# Does Loudon's energy velocity survive if the damping has a memory?

## Question

I model a gate oxide with one polar lattice mode as a Lorentz medium,

$$\varepsilon(\omega)=\varepsilon_\infty+\frac{\omega_p^2}{\omega_0^2-\omega^2-i\gamma\omega}.$$

All parameters are assumed: $\varepsilon_\infty=$ 4, $\omega_0=$ 6 × 10¹³ s⁻¹, $\omega_p=$ 10¹⁴ s⁻¹ and $\gamma=$ 3 × 10¹² s⁻¹. For the electric plus oscillator energy density and the energy velocity of a plane wave I use Loudon's results,

$$W=\frac{\varepsilon_0}{4}\left(\varepsilon'+\frac{2\omega\varepsilon''}{\gamma}\right)|E|^2,\qquad v=\frac{c}{n+2\omega\kappa/\gamma}.$$

I take $n$ and $\kappa$ from the complex permittivity at each frequency, but I determine $\gamma$ once, at $\omega_0$, from

$$\gamma=-\frac{\omega_p^2}{\omega_0}\,\mathrm{Im}\frac{1}{\chi(\omega_0)},\qquad \chi=\varepsilon-\varepsilon_\infty .$$

The derivation uses a friction force $m\gamma\dot x$ that follows the velocity at once. What changes if the friction responds with a delay, say an assumed $\tau=$ 5 × 10⁻¹⁵ s?

## Answer

**Short version.** For friction with an exponential memory, both formulas keep their form, but $\gamma$ becomes a function of frequency:

$$\gamma\;\to\;\gamma_1(\omega)=\frac{\gamma_0}{1+\omega^2\tau^2}.$$

With $\gamma$ fixed at $\omega_0$, the first correction to the velocity is of order $\tau^2$. It raises $v$ below $\omega_0$ and lowers it above. In your model at 1.5 $\omega_0$, the full change is −6.6 %.

### Conventions and premises

Fields are real parts of complex amplitudes times $e^{-i\omega t}$, so absorption means $\varepsilon''>0$. I write $\varepsilon=\varepsilon'+i\varepsilon''=(n+i\kappa)^2$ with $n,\kappa>0$, in SI units. Energies are averages over one period.

The medium is non-magnetic and contains $N$ identical oscillators per volume, with mass $m$, effective charge $q$ and displacement amplitude $X$. The macroscopic field $E$ drives each of them, they exchange no energy directly with one another, and $\omega_p^2=Nq^2/(\varepsilon_0 m)$. The background $\varepsilon_\infty>0$ is constant and lossless, so it contributes $\varepsilon_0\varepsilon_\infty|E|^2/4$ to $W$.

### Where the assumption enters

Each oscillator has the kinetic and potential energies

$$K=\tfrac14 m\omega^2|X|^2,\qquad U=\tfrac14 m\omega_0^2|X|^2 .$$

With instantaneous friction the equation of motion is

$$m(\omega_0^2-\omega^2-i\gamma\omega)X=qE .$$

Multiply it by $NX^*$ and use $NqX=\varepsilon_0\chi E$. The real and imaginary parts give two balances:

$$N(U-K)=\frac{\varepsilon_0}{4}(\varepsilon'-\varepsilon_\infty)|E|^2,\qquad
NK=\frac{\varepsilon_0}{4}\,\frac{\omega\varepsilon''}{\gamma}|E|^2 .$$

The first is reactive: it compares potential with kinetic energy. The second uses the loss as a meter for the kinetic energy. Since $U+K=(U-K)+K+K$, adding the first balance to twice the second, and then adding the background energy, gives Loudon's $W$.

Instantaneous friction has been used twice:

1. **No storage.** The friction element holds no energy, so $K+U$ is the whole oscillator energy.
2. **One constant.** The same $\gamma$ converts loss into kinetic energy at every frequency.

A delay changes both points.

### A friction force with memory

Let the friction force $F$, counted positive when it opposes positive velocity, obey

$$\tau\dot F+F=m\gamma_0\dot x .$$

This describes a spring of stiffness $k=m\gamma_0/\tau$ in series with a dashpot of coefficient $m\gamma_0$. Both carry the force $F$, and their extension rates $\dot F/k$ and $F/(m\gamma_0)$ add up to $\dot x$. For $\tau\to0$ the instantaneous law returns.

The spring stores $F^2/(2k)=\tau F^2/(2m\gamma_0)$. Together with $m\ddot x+m\omega_0^2x+F=qE$, this gives

$$\frac{d}{dt}\left[\frac{m\dot x^2}{2}+\frac{m\omega_0^2x^2}{2}+\frac{\tau F^2}{2m\gamma_0}\right]
=qE\dot x-\frac{F^2}{m\gamma_0}.$$

To check it, differentiate the bracket, replace $m\ddot x+m\omega_0^2x$ by $qE-F$, and replace $\tau\dot F$ by $m\gamma_0\dot x-F$. The two terms $F\dot x$ cancel. What remains is the power supplied by the field minus the heat produced in the dashpot. The bracket is therefore the stored energy of this mechanical model.

### The same two balances again

At frequency $\omega$ the force amplitude is

$$F=\frac{-i\omega m\gamma_0}{1-i\omega\tau}X=m\gamma_1(\omega)\left(\omega^2\tau-i\omega\right)X .$$

The part proportional to $-i\omega$ is friction with the reduced coefficient $\gamma_1$. The part proportional to $\omega^2\tau$ is in phase with the displacement and acts as an additional restoring force. The susceptibility becomes

$$\chi=\frac{\omega_p^2}{\omega_0^2-\omega^2(1-\tau\gamma_1)-i\omega\gamma_1}.$$

The mean energy in the memory spring is

$$S=\frac{\tau|F|^2}{4m\gamma_0}=\tfrac14m\tau\gamma_1\omega^2|X|^2=\tau\gamma_1K .$$

Multiplying the new equation of motion by $NX^*$ gives

$$N(U-K+S)=\frac{\varepsilon_0}{4}(\varepsilon'-\varepsilon_\infty)|E|^2,\qquad
NK=\frac{\varepsilon_0}{4}\,\frac{\omega\varepsilon''}{\gamma_1}|E|^2 .$$

The stored energy is now $K+U+S=(U-K+S)+K+K$. Hence

$$\boxed{W=\frac{\varepsilon_0}{4}\left(\varepsilon'+\frac{2\omega\varepsilon''}{\gamma_1(\omega)}\right)|E|^2}$$

The energy $S$ is of first order in $\tau$, yet it needs no separate term. It enters the reactive balance with the same sign as in the total, so the actual $\varepsilon'$ already accounts for it. The explicit change is confined to $\gamma_1$, which depends on $\tau^2$.

The energy also remains positive at all frequencies, because it equals the positive background energy plus $N(K+U+S)$, and none of these three terms is negative.

### From energy density to velocity

For a plane wave travelling in one direction, $|H|^2=(\varepsilon_0/\mu_0)(n^2+\kappa^2)|E|^2$. The magnetic energy density is therefore $\varepsilon_0(n^2+\kappa^2)|E|^2/4$. With $\varepsilon'=n^2-\kappa^2$ and $\varepsilon''=2n\kappa$, the total energy density is

$$W_{\rm tot}=\frac{\varepsilon_0 n}{2}\left(n+\frac{2\omega\kappa}{\gamma_1}\right)|E|^2 .$$

The mean energy flux is $\varepsilon_0cn|E|^2/2$. Dividing the flux by the energy density gives

$$\boxed{v=\frac{c}{n+2\omega\kappa/\gamma_1(\omega)}}$$

The flux and the energy density decay with the same factor along the path, so $v$ does not depend on position.

The lossless limit is also preserved. For $\gamma_0\to0$ at fixed $\omega\neq\omega_0$, $\gamma_1$ tends to zero and the bracket in $W$ tends to $d(\omega\varepsilon)/d\omega$, which is Brillouin's result. Where the limiting $\varepsilon$ is positive, $c/v$ tends to $d(\omega n)/d\omega$, so $v$ becomes the group velocity.

### The first correction

Your recipe determines $\gamma$ at $\omega_0$. With memory, the imaginary part of $1/\chi$ is $-\omega\gamma_1/\omega_p^2$, so the recipe returns

$$\gamma=\gamma_1(\omega_0)=\frac{\gamma_0}{1+\omega_0^2\tau^2}.$$

At another frequency the required coefficient follows from

$$\frac1{\gamma_1(\omega)}=\frac1\gamma\,\frac{1+\omega^2\tau^2}{1+\omega_0^2\tau^2}
=\frac1\gamma\left[1+\frac{(\omega^2-\omega_0^2)\tau^2}{1+\omega_0^2\tau^2}\right].$$

Now compare the two formulas at the same $\omega$, $E$, $n$ and $\kappa$, with $\gamma$ held at your value. Let $W_L$ and $v_L$ denote the results with constant $\gamma$. To order $\tau^2$,

$$W-W_L=\frac{\varepsilon_0}{4}\,\frac{2\omega\varepsilon''}{\gamma}\,(\omega^2-\omega_0^2)\tau^2|E|^2,$$

$$\boxed{\frac{v}{v_L}-1=-a\,(\omega^2-\omega_0^2)\tau^2,\qquad a=\frac{2\omega\kappa/\gamma}{n+2\omega\kappa/\gamma}}$$

The number $a$ is the share of the damping term in $c/v_L$. It lies between 0 and 1, so the size of the first correction is less than $|\omega^2-\omega_0^2|\tau^2$.

The sign follows from the friction coefficient. Above $\omega_0$, $\gamma_1$ is smaller than your constant. A given loss then requires more kinetic energy, and the same flux is accompanied by more stored energy. The velocity is therefore lower. Below $\omega_0$ each of these comparisons is reversed.

### How large is it in your oxide model?

Your parameters give $\omega_0\tau=$ 0.300 and $\gamma_0=$ 3.27 × 10¹² s⁻¹. I calculate the complex permittivity from the susceptibility with memory and take $n$ and $\kappa$ from its square root. These same values enter $v_L$ and $v$.

| $\omega/\omega_0$ | $n$ | $\kappa$ | $v_L/c$ | $v/c$ | first correction to $v$ (%) | full change of $v$ (%) | full change of $W$ (%) |
|---|---|---|---|---|---|---|---|
| 0.7 | 3.06 | 0.0616 | 0.209 | 0.212 | 1.66 | 1.54 | −2.23 |
| 1.2 | 0.280 | 1.61 | 0.0129 | 0.0125 | −3.95 | −3.49 | 3.86 |
| 1.5 | 1.32 | 0.0481 | 0.238 | 0.222 | −7.73 | −6.62 | 8.41 |

Changes are relative to the constant-$\gamma$ results. The full columns use $\gamma_1(\omega)$ without expansion in $\tau$. At $\omega_0$ itself the change is zero, because that is where $\gamma$ was determined.

The last row shows how the correction arises. There $2\omega\kappa/\gamma=$ 2.89, which together with $n=$ 1.32 gives $a=$ 0.687. The other factor is $(\omega^2-\omega_0^2)\tau^2=$ 0.113. Their product with a minus sign is the first correction, −7.73 %.

Of the three frequencies, this one has the largest velocity change. In the middle row $a=$ 0.996 is larger, but the frequency is closer to $\omega_0$ and the second factor is smaller.

The frequency $\omega$ is varied in the plot of the full velocity change and its first correction, with $\tau=$ 5 × 10⁻¹⁵ s, $\gamma=$ 3 × 10¹² s⁻¹ and the other oxide parameters held fixed. Both curves are positive below $\omega_0$, cross zero there and are negative above it. The first correction has the right sign throughout but somewhat overstates the size of the change, most visibly above $\omega_0$.

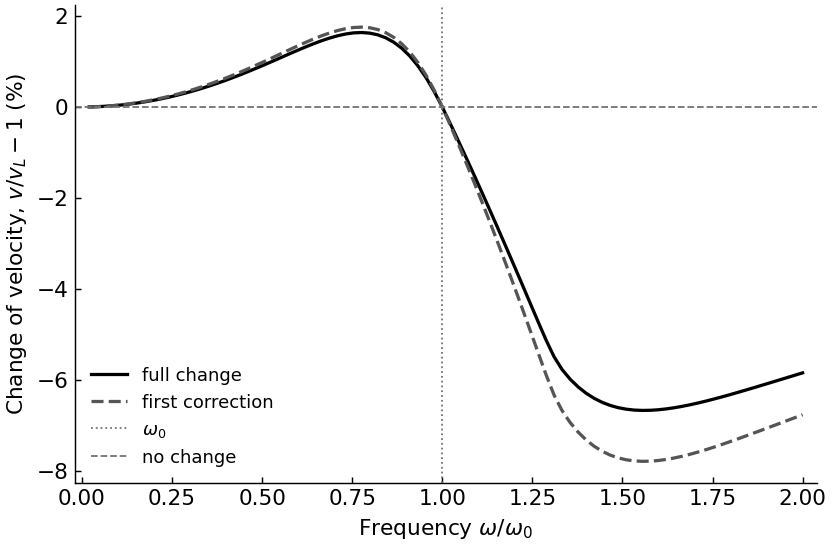

The energy in the memory spring can be compared with these changes. At 1.5 $\omega_0$ it is $S/K=\tau\gamma_1=$ 1.36 % of the kinetic energy. The velocity correction does not come from adding this energy by hand, since $\varepsilon'$ already includes it. It comes from converting the loss into kinetic energy with the wrong friction coefficient.

You can also turn the result into a tolerance for $\tau$. Keeping $n$, $\kappa$ and $\gamma$ from the last row, a first correction of size $\delta$ corresponds to

$$\tau=\sqrt{\frac{\delta}{a\,(\omega^2-\omega_0^2)}} .$$

For $\delta=$ 1 % this is 1.80 × 10⁻¹⁵ s. Your assumed delay is longer, so at this frequency the constant-$\gamma$ formula misses a tolerance of 1 %.

### What happens far below the resonance?

For $\omega\to0$ the damping term in $c/v$ vanishes as $\omega^2$, and the correction vanishes with it. With the static permittivity $\varepsilon_s=\varepsilon_\infty+\omega_p^2/\omega_0^2$, the leading behaviour is

$$\frac{v}{v_L}-1\;\to\;\frac{\omega_p^2\tau^2}{\varepsilon_s}\,\frac{\omega^2}{\omega_0^2}.$$

To obtain it, use $2\omega\kappa/\gamma_1=\omega^2|\chi|^2/(n\omega_p^2)$ with $\chi\to\omega_p^2/\omega_0^2$ and $n^2\to\varepsilon_s$, and note that $\gamma_1/\gamma-1\to\omega_0^2\tau^2$. A wrong friction coefficient thus has a vanishing effect on the velocity in this limit.

### How to find the delay, or avoid needing it

The imaginary part of $1/\chi$ gives

$$\frac{\omega}{-\mathrm{Im}(1/\chi)}=\frac{\omega_p^2}{\gamma_0}\left(1+\omega^2\tau^2\right).$$

Plot the left side against $\omega^2$. In this model the result is a straight line, and its slope divided by its intercept is $\tau^2$. A horizontal line means $\tau=0$, and your single value of $\gamma$ then serves at every frequency.

If $\omega_p$ is known, you can eliminate the friction coefficient altogether. The displacement follows from $NqX=\varepsilon_0\chi E$, so the kinetic energy is

$$NK=\frac{\varepsilon_0}{4}\,\frac{\omega^2|\chi|^2}{\omega_p^2}|E|^2 .$$

Inserting this in place of the loss balance gives

$$W=\frac{\varepsilon_0}{4}\left(\varepsilon'+\frac{2\omega^2|\chi|^2}{\omega_p^2}\right)|E|^2,\qquad
v=\frac{c}{n+\omega^2|\chi|^2/(n\omega_p^2)} .$$

These forms hold with and without the delay, under the premises above. They need $\varepsilon(\omega)$, $\varepsilon_\infty$ and $\omega_p$, but neither $\gamma_0$ nor $\tau$. For your oxide model they give the column $v/c$ directly.